# The second-moment rule for nonlinear drive-in: a wrong attempt and its repair

A fixed dose of dopant spreads from a reflecting surface into a half-space, with a diffusivity that depends on concentration. We want the depth of the profile after a given time. **The attempt in Section 2 is wrong, and so is its answer.** The later sections expose the error, locate it, mend it and measure it. At each prompt, make your prediction before reading on.

## 1. Premises

The solid fills $x\ge 0$, with the surface at $x=0$. The temperature is fixed, the dopant is neither created nor trapped, and the diffusivity $D(C)\ge 0$ is a continuous function of the local concentration $C(x,t)$ alone. Define

$$F(C)=\int_0^C D(C')\,dC'.$$

Fick's flux is then $J=-D\,\partial_x C=-\partial_x F$, and conservation of dopant gives

$$\frac{\partial C}{\partial t}=\frac{\partial^2 F}{\partial x^2}. \tag{1}$$

A reflecting surface means $\partial_xF=0$ at $x=0$. We take $F$ and $\partial_xF$ to be continuous in $x$. We also require the profile to fall off fast enough that $x^2C$ is integrable and that $xF$ and $x^2\partial_xF$ vanish at infinity. The dose $Q=\int_0^\infty C\,dx$ is then constant.

Angle brackets denote averages over the dose:

$$\langle g\rangle=\frac1Q\int_0^\infty g\,C\,dx.$$

Thus $\langle x\rangle$ is the mean depth, $\langle x^2\rangle$ is the second moment about the surface, and $\sigma^2=\langle x^2\rangle-\langle x\rangle^2$ is the variance about the mean. A subscript $s$ marks a value at the surface, and a dot marks a time derivative.

### The model

Our model of phosphorus in germanium assumes a quadratic law at all concentrations:

$$D=D_{\rm ref}\left(\frac{C}{C_{\rm ref}}\right)^2=KC^2,\qquad F=\frac{KC^3}{3}.$$

The assumed parameters are $D_{\rm ref}$ = 10⁻¹⁴ cm²/s at $C_{\rm ref}$ = 10¹⁹ cm⁻³. Every numerical result below belongs to this model and is not a measured property of germanium. The dose is 2 × 10¹⁴ cm⁻², and the drive-in lasts 1800 s.

The starting profile is assumed to be a quarter ellipse that ends at an assumed depth $L_0$ = 50 nm. We look for a solution that keeps this shape while its front $L(t)$ advances:

$$C=C_s\sqrt{1-u^2},\qquad u=\frac{x}{L(t)}\le 1, \tag{2}$$

with $C=0$ beyond the front. Four integrals will be needed:

$$\int_0^1\sqrt{1-u^2}\,du=\frac\pi4,\qquad \int_0^1u\sqrt{1-u^2}\,du=\frac13,$$

$$\int_0^1u^2\sqrt{1-u^2}\,du=\frac{\pi}{16},\qquad \int_0^1(1-u^2)^{3/2}\,du=\frac{3\pi}{16}.$$

The first fixes the surface concentration, and with it the surface diffusivity:

$$C_s=\frac{4Q}{\pi L},\qquad D_s=KC_s^2=\frac{16KQ^2}{\pi^2L^2}. \tag{3}$$

At the start, $C_s$ = 5.09 × 10¹⁹ cm⁻³ and $D_s$ = 2.59 × 10⁻¹³ cm²/s. The second and third integrals give the moments:

$$\langle x\rangle=\frac{4L}{3\pi},\qquad \langle x^2\rangle=\frac{L^2}{4}. \tag{4}$$

## 2. The attempt (wrong)

One of the lines (A1) to (A5) introduces an error. Try to find it as you read.

The attempt multiplies (1) by the squared distance from the mean depth and integrates twice by parts. It argues that a reflecting surface lets nothing through and therefore contributes no boundary term. It writes

$$\frac{d\sigma^2}{dt}=\frac2Q\int_0^\infty F\,dx. \tag{A1}$$

By (4), the variance of the profile is

$$\sigma^2=r\,\frac{L^2}{4},\qquad r=1-\frac{64}{9\pi^2}, \tag{A2}$$

where $r$ = 0.2795 is the ratio $\sigma^2/\langle x^2\rangle$.

> **Predict.** Express the right side of (A1) through $D_s$. Is it $2D_s$, or less?

It is less. The fourth integral and $Q=\pi C_sL/4$ give

$$\frac2Q\int_0^\infty F\,dx=\frac{8}{\pi C_sL}\cdot\frac{KC_s^3L}{3}\cdot\frac{3\pi}{16}=\frac{D_s}{2}. \tag{A3}$$

Equating the time derivative of (A2) to (A3) gives

$$L\dot L=\frac{D_s}{r}. \tag{A4}$$

By (3), $D_sL^2$ is constant, so $L^4$ grows linearly in time. With a subscript $w$ for the wrong result,

$$L_w=L_0\left(1+\frac{t}{r\tau}\right)^{1/4},\qquad \tau=\frac{\pi^2L_0^4}{64KQ^2}. \tag{A5}$$

The model has $\tau$ = 24.1 s. The **wrong answer** after 1800 s is a front at 202 nm and a surface concentration of 1.26 × 10¹⁹ cm⁻³.

## 3. The symptom

> **Predict.** Which check can expose the error: the units, the initial condition, the total dose, or the flux through a plane inside the profile?

The first three checks all pass. The factor $r$ is a pure number, (A5) starts at $L_0$, and (3) conserves the dose for any function $L(t)$. The flux check compares two quantities that can be computed independently.

First, the amount of dopant beyond a fixed plane at depth $x<L$ is

$$N(x,t)=\frac{4Q}{\pi}\int_{x/L}^1\sqrt{1-u^2}\,du.$$

Time enters through the lower limit. The flux needed to move the profile as claimed is therefore

$$J_{\rm needed}=\frac{\partial N}{\partial t}=C\,\frac{x\dot L}{L}.$$

Second, Fick's law applied to the same profile, with $F=\tfrac13KC_s^3(1-u^2)^{3/2}$, supplies

$$J_{\rm Fick}=-\frac{\partial F}{\partial x}=C\,\frac{xD_s}{L^2}.$$

Conservation of dopant requires the two to be equal. Their ratio at any depth $0<x<L$ is

$$\frac{J_{\rm needed}}{J_{\rm Fick}}=\frac{L\dot L}{D_s}. \tag{5}$$

With (A4), this ratio is $1/r$ = 3.58. **The wrong solution moves dopant faster than its own gradient can drive it.** At the end of the drive-in, halfway to its front, it needs 1.53 × 10¹⁰ cm⁻² s⁻¹, while Fick's law supplies 4.26 × 10⁹ cm⁻² s⁻¹.

> **Predict.** Does the mismatch condemn the elliptical shape or the rate at which it spreads?

It condemns the rate. The ratio (5) does not depend on $x$, so a single correction to $\dot L$ restores the balance at every depth.

## 4. The faulty line

Lines (A2) and (A3) are integrals of the profile, and (A4) and (A5) follow from the lines before them. That leaves **(A1)**.

> **Predict.** For constant $D$ we have $F=DC$, and (A1) claims $\dot\sigma^2=2D$. Does the Gaussian drive-in profile obey this?

It does not. The profile

$$C=\frac{Q}{\sqrt{\pi Dt}}\exp\left(-\frac{x^2}{4Dt}\right),\qquad x\ge0,$$

solves (1) with a reflecting surface, and its moments are

$$\langle x\rangle=2\sqrt{\frac{Dt}{\pi}},\qquad \langle x^2\rangle=2Dt,\qquad \sigma^2=2Dt\left(1-\frac2\pi\right).$$

The quantity that grows at the rate $2D$ is the second moment about the surface. Line (A1) thus fails even for linear diffusion, so the quadratic law is not the cause.

To find the lost term, take the moment about an arbitrary plane $x=a$ and keep both boundary terms:

$$\int_0^\infty(x-a)^2\,\partial_x^2F\,dx=\Big[(x-a)^2\,\partial_xF-2(x-a)F\Big]_0^\infty+2\int_0^\infty F\,dx.$$

> **Predict.** Which of the two terms in the bracket does the reflecting condition remove at $x=0$?

It removes the first, which contains the flux. The second contains $F$ itself and survives with the surface value $F_s=F(C_s)$. Both vanish at infinity, so

$$\int_0^\infty(x-a)^2\,\partial_x^2F\,dx=2\int_0^\infty F\,dx-2aF_s. \tag{6}$$

The attempt chose $a=\langle x\rangle$ and dropped $-2aF_s$. When $F_s>0$, this term vanishes only for $a=0$. The slip was to use the variance about the mean in a rule that holds for the second moment about the surface.

## 5. The mended derivation

Set $a=0$ in (6), use (1) on the left, and divide by $Q$. The result is the **second-moment rule**:

$$\boxed{\frac{d\langle x^2\rangle}{dt}=\frac2Q\int_0^\infty F(C)\,dx} \tag{7}$$

It rests on the general premises of Section 1 and uses neither the quadratic law nor the elliptical shape.

> **Predict.** No dopant crosses the surface. Does the mean depth then stay fixed?

It increases whenever $F_s>0$. Multiplying (1) by $x$ and integrating by parts gives

$$\frac{d\langle x\rangle}{dt}=\frac1Q\Big[x\,\partial_xF-F\Big]_0^\infty=\frac{F_s}{Q}. \tag{8}$$

Subtracting the derivative of $\langle x\rangle^2$ from (7) gives the correct form of (A1):

$$\frac{d\sigma^2}{dt}=\frac2Q\int_0^\infty F\,dx-\frac{2\langle x\rangle F_s}{Q}. \tag{9}$$

The growth of $\langle x^2\rangle$ is shared between widening about the mean and the inward motion of the mean. The attempt assigned all of it to widening.

For the model, (7) with (4) and (A3) reads $L\dot L/2=D_s/2$. Hence

$$L\dot L=D_s,\qquad L=L_0\left(1+\frac t\tau\right)^{1/4}. \tag{10}$$

The flux ratio (5) now equals 1 at every depth inside the profile, and the flux vanishes at both the surface and the front. Profile (2) with this $L(t)$ therefore solves (1). The **correct answer** after 1800 s is a front at 147 nm and a surface concentration of 1.73 × 10¹⁹ cm⁻³.

> **Predict.** Does the variance lead to the same answer if you use (9)?

It does. Since $F_s/Q=4D_s/(3\pi L)$, the dropped term is

$$\frac{2\langle x\rangle F_s}{Q}=\frac{32D_s}{9\pi^2}=(1-r)\,\frac{D_s}{2}.$$

Equation (9) becomes $rL\dot L/2=rD_s/2$, which is (10) again. The dropped term makes up 72.1 % of the growth rate of $\langle x^2\rangle$.

### When is the rate equal to $2D$?

Rule (7) can be written as $d\langle x^2\rangle/dt=2\langle F/C\rangle$. For constant $D$ this is $2D$, whatever the profile.

Conversely, suppose the rate has one value $2D_*$ for every profile. Profiles that approach a box of height $C_0$ give the rate $2F(C_0)/C_0$, so $F(C_0)=D_*C_0$ for every $C_0$. Differentiation gives $D=D_*$. Only a constant diffusivity therefore gives the same rate for all profiles.

For the quadratic law, $F/C=D/3$ and the rate is $\tfrac23\langle D\rangle$. The quarter ellipse has $\langle D\rangle=\tfrac34D_s$, which reproduces the rate $D_s/2$.

## 6. The size of the error

> **Predict.** At a given $L$, the attempt overstates the speed of the front by the factor 3.58. Is the depth wrong by the same factor?

The depth is wrong by less, because it depends on the fourth root of time. Dividing (A5) by (10) gives

$$\frac{L_w}{L}=\left[\frac1r-\frac{1/r-1}{1+t/\tau}\right]^{1/4}.$$

This ratio rises steadily from 1 at $t=0$ toward $r^{-1/4}$ = 1.375. By (3), the surface concentration is too low by the reciprocal factor.

| Time (s) | Correct $L$ (nm) | Wrong $L_w$ (nm) | $L_w/L$ | Correct $C_s$ (cm⁻³) | Wrong $C_s$ (cm⁻³) |
|---|---|---|---|---|---|
| 60 | 68.3 | 88.7 | 1.298 | 3.73 × 10¹⁹ | 2.87 × 10¹⁹ |
| 600 | 113 | 154 | 1.366 | 2.26 × 10¹⁹ | 1.65 × 10¹⁹ |
| 1800 | 147 | 202 | 1.372 | 1.73 × 10¹⁹ | 1.26 × 10¹⁹ |

At the end of the drive-in, the attempt puts the front 54.9 nm too deep, an error of 37.2 %. Its surface concentration is 27.1 % too low.

> **Predict.** Now use (A5) backward, to choose a drive-in time or to extract a diffusivity from two profiles. Does the fourth root still reduce the error?

It does not. Solving (10) and (A5) for the product $Kt$ gives

$$Kt=\frac{\pi^2(L^4-L_0^4)}{64Q^2},\qquad (Kt)_w=r\,Kt,$$

so the full factor $r$ enters. To reach 147 nm, the attempt prescribes 503 s instead of 1800 s, and in that time the front advances to just 108 nm. Given the correct profiles at the start and after 1800 s, it returns $D_{\rm ref}$ = 2.79 × 10⁻¹⁵ cm²/s instead of the model's 10⁻¹⁴ cm²/s, which is too small by the factor 3.58.

The drive-in time $t$ runs along the horizontal axis of the plot, which compares the correct front (10) with the wrong front (A5) for $L_0$ = 50 nm and $\tau$ = 24.1 s. Read vertically at 1800 s, the gap between the curves is the depth error of 37.2 %. Read horizontally at 147 nm, it is the gap between 503 s and 1800 s, the full factor $1/r$ = 3.58.

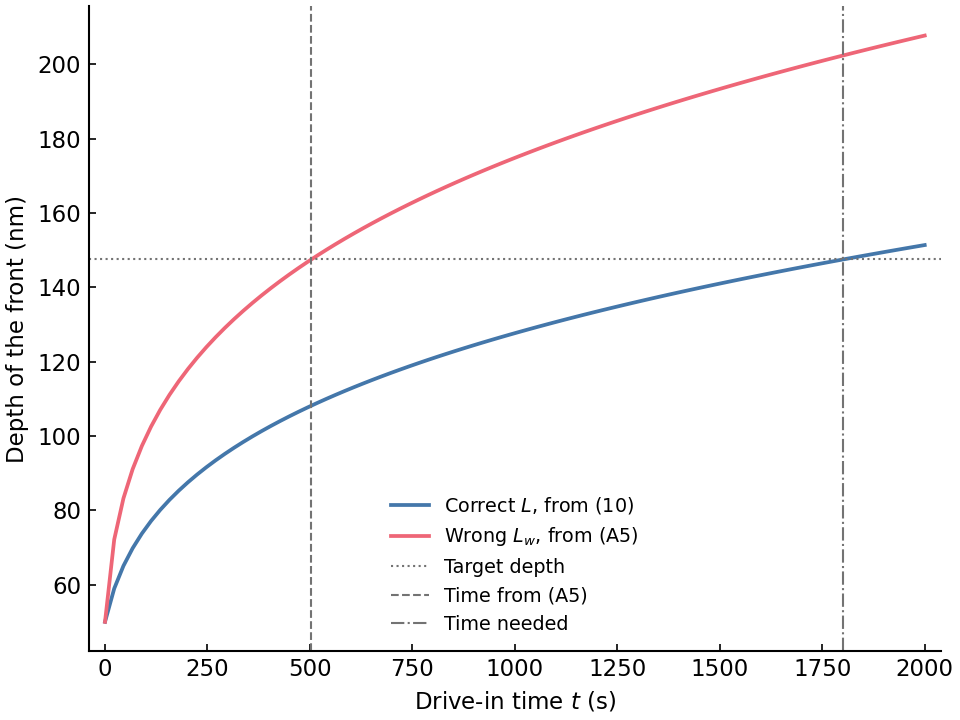

